\section*{Friedrich--Wintgen bound states of two guided resonances}

\paragraph{Conventions.} Fields vary as $e^{-i\omega t}$, so a decaying mode has $\mathrm{Im}\,\omega<0$. Two resonances have amplitudes $a=(a_1,a_2)^T$, and $a^\dagger a$ is the stored energy. Their frequencies are $\omega_1,\omega_2$ and their amplitude decay rates $g_1,g_2>0$; energy decays at twice these rates. One radiation channel carries an incoming wave $s_+$ and an outgoing wave $s_-$, with $|s_\pm|^2$ the power. There is no absorption. The model, with coefficients independent of frequency, is
\begin{equation}
\dot a=-i(\Omega-i\Gamma)a+b\,s_+,\qquad s_-=C s_++Da ,
\end{equation}
where $\Omega$ and $\Gamma$ are Hermitian, $b$ is a column, $D=(d_1,d_2)$ is a row and $C$ is a number. The diagonal of $\Omega$ is $(\omega_1,\omega_2)$ and that of $\Gamma$ is $(g_1,g_2)$. Abbreviations:
\begin{equation}
r=\sqrt{g_1g_2},\qquad G=g_1+g_2 .
\end{equation}

\section*{Problem 1. Damping through a shared channel}
With $s_+=0$, find $\Gamma$ from energy conservation.

\paragraph{Solution.} The stored energy changes at the rate
\begin{equation}
\frac{d}{dt}a^\dagger a=-2a^\dagger\Gamma a .
\end{equation}
Without absorption this equals $-|s_-|^2=-a^\dagger D^\dagger D a$. Since $a$ is arbitrary and both matrices are Hermitian,
\begin{equation}
2\Gamma=D^\dagger D,\qquad |d_j|^2=2g_j,\qquad \Gamma_{12}=\tfrac12 d_1^*d_2 .
\end{equation}
Hence $|\Gamma_{12}|=r$: sharing a channel forces a dissipative coupling between the resonances. Its phase is still open.

\section*{Problem 2. Phases fixed by time reversal}
Let an antiunitary symmetry $\Theta$ reverse time, exchange the incoming and outgoing waves of the channel, and act on the amplitudes as $a_j\to a_j^*$. Show that $d_1/d_2$ and $\Omega_{12}$ are real, and find $b$.

\paragraph{Solution.} Apply $\Theta$ to a free decay. The new solution has $a'(t)=a^*(-t)$, $s_+'(t)=D^*a'(t)$ and $s_-'=0$. The output equation gives $(CD^*+D)a'=0$ for every $a'$, so
\begin{equation}
C d_j^*=-d_j ,\qquad j=1,2 .
\end{equation}
The ratio $d_j/d_j^*$ is thus the same for both resonances, and $d_1/d_2$ is real. The sign of $a_2$ is free; choose it so that $d_1/d_2>0$. This is what \emph{in-phase radiation} means here. Then
\begin{equation}
D=e^{i\varphi}\sqrt2\,(\sqrt{g_1},\sqrt{g_2}),\qquad
\Gamma=\begin{pmatrix}g_1&r\\ r&g_2\end{pmatrix},\qquad C=-e^{2i\varphi}.
\end{equation}

Write $\Omega_{12}=K+iq$ with real $K,q$. The reversed amplitudes obey $\dot a'=(-i\Omega^*+\Gamma)a'$. Comparison with the driven equation gives
\begin{equation}
bD^*=2\Gamma+i(\Omega-\Omega^*)=2\begin{pmatrix}g_1&r-q\\ r+q&g_2\end{pmatrix}.
\end{equation}
A column times a row has zero determinant, while the right side has determinant $4(g_1g_2-r^2+q^2)=4q^2$. So $q=0$ and $\Omega_{12}=K$ is real. What remains is $bD^*=2\Gamma=D^TD^*$, hence $b=D^T$.

\section*{Problem 3. The condition for a lossless state}
Find the necessary and sufficient condition for an eigenstate of
\begin{equation}
H=\begin{pmatrix}\omega_1-ig_1&K-ir\\ K-ir&\omega_2-ig_2\end{pmatrix}
\end{equation}
with a real frequency.

\paragraph{Solution.} Use the combination that radiates and the one orthogonal to it:
\begin{equation}
A_b=\frac{\sqrt{g_1}\,a_1+\sqrt{g_2}\,a_2}{\sqrt G},\qquad
A_d=\frac{\sqrt{g_2}\,a_1-\sqrt{g_1}\,a_2}{\sqrt G}.
\end{equation}
The outgoing wave of a free decay is $s_-=e^{i\varphi}\sqrt{2G}\,A_b$, so $A_d$ is dark. In the basis $(A_b,A_d)$ the matrix becomes
\begin{equation}
H'=\begin{pmatrix}\omega_b-iG&\mu\\ \mu&\omega_d\end{pmatrix},
\end{equation}
with
\begin{align}
\omega_b&=\frac{g_1\omega_1+g_2\omega_2+2rK}{G},\\
\omega_d&=\frac{g_2\omega_1+g_1\omega_2-2rK}{G},\\
\mu&=\frac{r(\omega_1-\omega_2)-K(g_1-g_2)}{G}.
\end{align}

An eigenstate with real frequency keeps its energy, so it has $s_-=0$ and $A_b=0$. Then $A_d\neq0$, and the first row of the eigenvalue equation reads $\mu A_d=0$. Conversely, if $\mu=0$, the state $A_b=0$ is an eigenstate with the real frequency $\omega_d$. Therefore a lossless state exists if and only if
\begin{equation}
\boxed{K(g_1-g_2)=\sqrt{g_1g_2}\,(\omega_1-\omega_2)} .
\end{equation}
This is the Friedrich--Wintgen condition for in-phase radiation. If $a_2$ is instead defined with the opposite sign, the resonances radiate in antiphase, $K$ changes sign, and so does the left side of the condition.

\section*{Problem 4. Frequencies and composition}
At the condition, find both eigenfrequencies and the share of each resonance in the lossless state.

\paragraph{Solution.} Insert $\omega_1-\omega_2=K(g_1-g_2)/r$ into $\omega_d$:
\begin{equation}
\omega_d=\omega_1-\frac{K\,[g_1(g_1-g_2)+2g_1g_2]}{rG}
=\omega_1-K\sqrt{\frac{g_1}{g_2}}
=\omega_2-K\sqrt{\frac{g_2}{g_1}} .
\end{equation}
The trace of $H$ gives the other eigenfrequency,
\begin{equation}
\omega_b-iG=\omega_1+K\sqrt{\frac{g_2}{g_1}}-i(g_1+g_2).
\end{equation}
The partner takes over the whole radiative loss. The separation of the real parts is
\begin{equation}
\omega_b-\omega_d=\frac{KG}{r},
\end{equation}
so the lossless state is the lower one for $K>0$ and the upper one for $K<0$.

From $A_b=0$ follows $a_1:a_2=\sqrt{g_2}:-\sqrt{g_1}$. The energy shares are
\begin{equation}
\frac{|a_1|^2}{a^\dagger a}=\frac{g_2}{G},\qquad \frac{|a_2|^2}{a^\dagger a}=\frac{g_1}{G}.
\end{equation}
The more strongly radiating resonance has the smaller share, as cancellation of the two outgoing waves requires.

\section*{Problem 5. What an incident wave sees}
Find the reflection coefficient $S=s_-/s_+$ at real $\omega$, and show that the lossless state leaves no trace in it.

\paragraph{Solution.} The driven amplitudes are $a=i(\omega-H)^{-1}D^Ts_+$. The drive reaches $A_b$ alone, because $\sqrt{g_2}\,d_1-\sqrt{g_1}\,d_2=0$. With $C=-e^{2i\varphi}$,
\begin{equation}
\frac SC=1-2iG\,\bigl[(\omega-H')^{-1}\bigr]_{bb}
=\frac{(\omega-\omega_d)(\omega-\omega_b-iG)-\mu^2}{(\omega-\omega_d)(\omega-\omega_b+iG)-\mu^2}.
\end{equation}
Numerator and denominator are complex conjugates, so $|S|=1$. At $\mu=0$ the factor $\omega-\omega_d$ cancels:
\begin{equation}
\frac SC=\frac{\omega-\omega_b-iG}{\omega-\omega_b+iG}.
\end{equation}
The phase of $S$ then contains the broad partner alone. The lossless state neither emits into the channel nor is driven by it.

\section*{Problem 6. Leakage next to the condition}
Keep $g_1,g_2$ and $K\neq0$ fixed and detune by
\begin{equation}
\eta=\omega_1-\omega_2-\frac{K(g_1-g_2)}{r}.
\end{equation}
Find the decay rate $\gamma_d$ of the nearly dark state to leading order in $\eta$.

\paragraph{Solution.} The eigenvalue equation is
\begin{equation}
(\omega-\omega_d)(\omega-\omega_b+iG)=\mu^2,\qquad \mu=\frac{r\eta}{G}.
\end{equation}
For the root next to $\omega_d$, the second factor may be evaluated at $\omega=\omega_d$ to leading order:
\begin{equation}
\omega\simeq\omega_d+\frac{\mu^2}{\omega_d-\omega_b+iG}.
\end{equation}
Take the negative imaginary part and insert $\omega_b-\omega_d=KG/r$:
\begin{equation}
\gamma_d\simeq\frac{\mu^2G}{(KG/r)^2+G^2}=\frac{r^4\,\eta^2}{G^3(K^2+r^2)} .
\end{equation}
The loss grows with the square of the detuning. The quality factor $\omega/(2\gamma_d)$ therefore diverges as $1/\eta^2$.

\section*{Problem 7. One channel in a silicon slab grating}
A silicon slab grating in vacuum has period $\Lambda$ along $x$, is uniform along $y$, and is symmetric under $x\to-x$ and $z\to-z$. Its permittivity is real. Consider Bloch states with $k_x=0$ and $k_y\neq0$. A TE-like resonance (1) and a TM-like resonance (2) are both even under $x\to-x$ and have the same parity under $z\to-z$. Show that the two-resonance model applies if $k_y<\omega/c<2\pi/\Lambda$.

\paragraph{Solution.} Diffraction order $m$ has the normal wave number
\begin{equation}
k_{z,m}^2=\frac{\omega^2}{c^2}-k_y^2-\left(\frac{2\pi m}{\Lambda}\right)^2 .
\end{equation}
Under the stated inequalities the order $m=0$ propagates and every other order is evanescent.

\emph{Polarization.} For a state even under $x\to-x$, the component $E_x$ is odd in $x$. The zeroth order does not depend on $x$, so its $E_x$ vanishes. Its electric field lies in the $yz$ plane, which leaves one polarization.

\emph{Two sides.} The common parity under $z\to-z$ fixes the downward wave once the upward wave is given. Both together form one channel.

\emph{Phases.} Time reversal turns $k_y$ into $-k_y$, and the mirror $y\to-y$ restores it. Their product maps the grating onto itself, keeps the Bloch vector and both parities, and squares to one. The phases of the two basis states can be chosen so that it leaves them unchanged. It is the $\Theta$ of Problem 2, so $K$ and $d_1/d_2$ are real.

\emph{Why $k_y\neq0$.} At $k_y=0$ the mirror $y\to-y$ is itself a symmetry. TE states with electric field along $y$ and TM states with magnetic field along $y$ have opposite parity under it. They then neither couple nor share a channel.

\section*{Problem 8. Locating the bound state}
Near the crossing of the uncoupled bands at $k_y=k_c$, let
\begin{equation}
\omega_j=\omega_0+v_j(k_y-k_c),\qquad j=1,2,
\end{equation}
with constant $g_1,g_2,K$ and in-phase radiation. All parameters in the table are assumed, so the results are those of the model. Wave numbers are in radians per length.

\begin{center}
\begin{tabular}{ll}
vacuum wavelength at the crossing, $2\pi c/\omega_0$ & 1550 nm\\
period $\Lambda$ & 950 nm\\
crossing wave number $k_c$ & 10000 cm$^{-1}$\\
TE-like decay rate $g_1$ & 4 × 10¹¹ s$^{-1}$\\
TM-like decay rate $g_2$ & 10¹¹ s$^{-1}$\\
coupling $K$ & 2 × 10¹¹ s$^{-1}$\\
TE-like slope $v_1$ & 2 × 10⁷ m/s\\
TM-like slope $v_2$ & 10⁷ m/s
\end{tabular}
\end{center}

Find the wave number, frequency, direction and composition of the bound state, and its quality factor after a shift of 10 cm$^{-1}$ in $k_y$.

\paragraph{Solution.} The condition of Problem 3 requires the detuning
\begin{equation}
\omega_1-\omega_2=(v_1-v_2)(k_y-k_c)=\frac{K(g_1-g_2)}{r},
\end{equation}
which is 3.00 × 10¹¹ s$^{-1}$. The bound state therefore lies at
\begin{equation}
k_d=k_c+\frac{K(g_1-g_2)}{r\,(v_1-v_2)},
\end{equation}
that is, at 10300 cm$^{-1}$. It is displaced from the band crossing because $K\neq0$ and $g_1\neq g_2$.

Problem 4 gives its frequency,
\begin{equation}
\omega_d=\omega_0+v_1(k_d-k_c)-K\sqrt{\frac{g_1}{g_2}} .
\end{equation}
The shift $\omega_d-\omega_0$ is 2.00 × 10¹¹ s$^{-1}$, and the vacuum wavelength is 1549.74 nm. The TE-like share of the energy is 0.200 and the TM-like share 0.800. The partner decays at 5.00 × 10¹¹ s$^{-1}$.

The silent direction in vacuum follows from $\sin\theta=ck_d/\omega_d$. It lies at 14.7 degrees from the normal, in the $yz$ plane.

\emph{Premises.} The ratio $ck_d/\omega_d$ is 0.254, below one, so the zeroth order propagates. The ratio $\omega_d\Lambda/(2\pi c)$ is 0.613, also below one, so the other orders are evanescent. The photon energy is 0.800 eV, below the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). One photon alone cannot supply the gap energy, and the model sets absorption to zero.

\emph{Shifted wave number.} The shift produces $\eta=(v_1-v_2)(k_y-k_d)$, here 1.00 × 10¹⁰ s$^{-1}$. The leading-order formula of Problem 6 gives $\gamma_d$ as 1.60 × 10⁷ s$^{-1}$; the root of the full quadratic equation gives 1.58 × 10⁷ s$^{-1}$. With the latter, the quality factor $\omega_d/(2\gamma_d)$ is 3.84 × 10⁷. At $k_y=k_d$ itself, $\gamma_d=0$ in the model: the TE-like and TM-like waves cancel in the one open channel.

The step of Problem 6 that evaluates the second factor at $\omega=\omega_d$ is tested in the figure, which plots the resulting leading-order $\gamma_d$ and the root of the full quadratic equation against $k_y-k_d$, with $g_1,g_2,K,v_1,v_2$ fixed at their values in the table. Both curves vanish at $k_d$, away from the band crossing, and merge close to it. Farther out the leading-order parabola is symmetric, while the full decay rate lies above it on the side of the band crossing and below it on the other side.

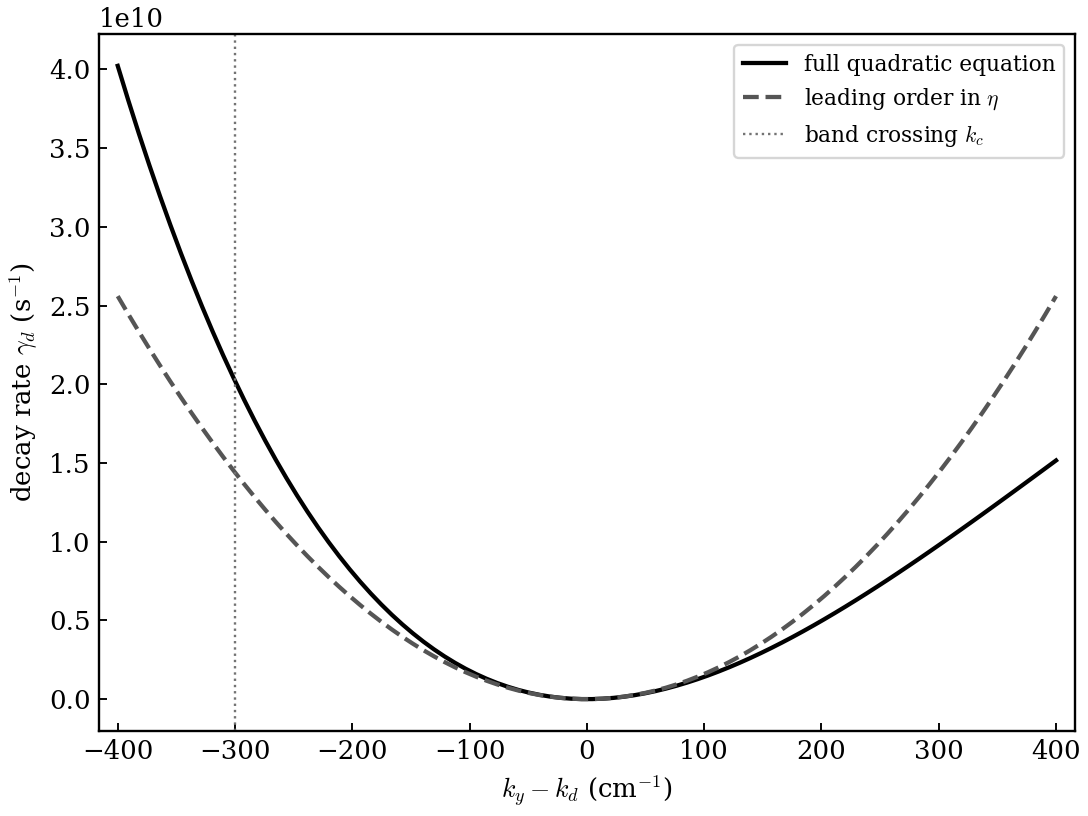

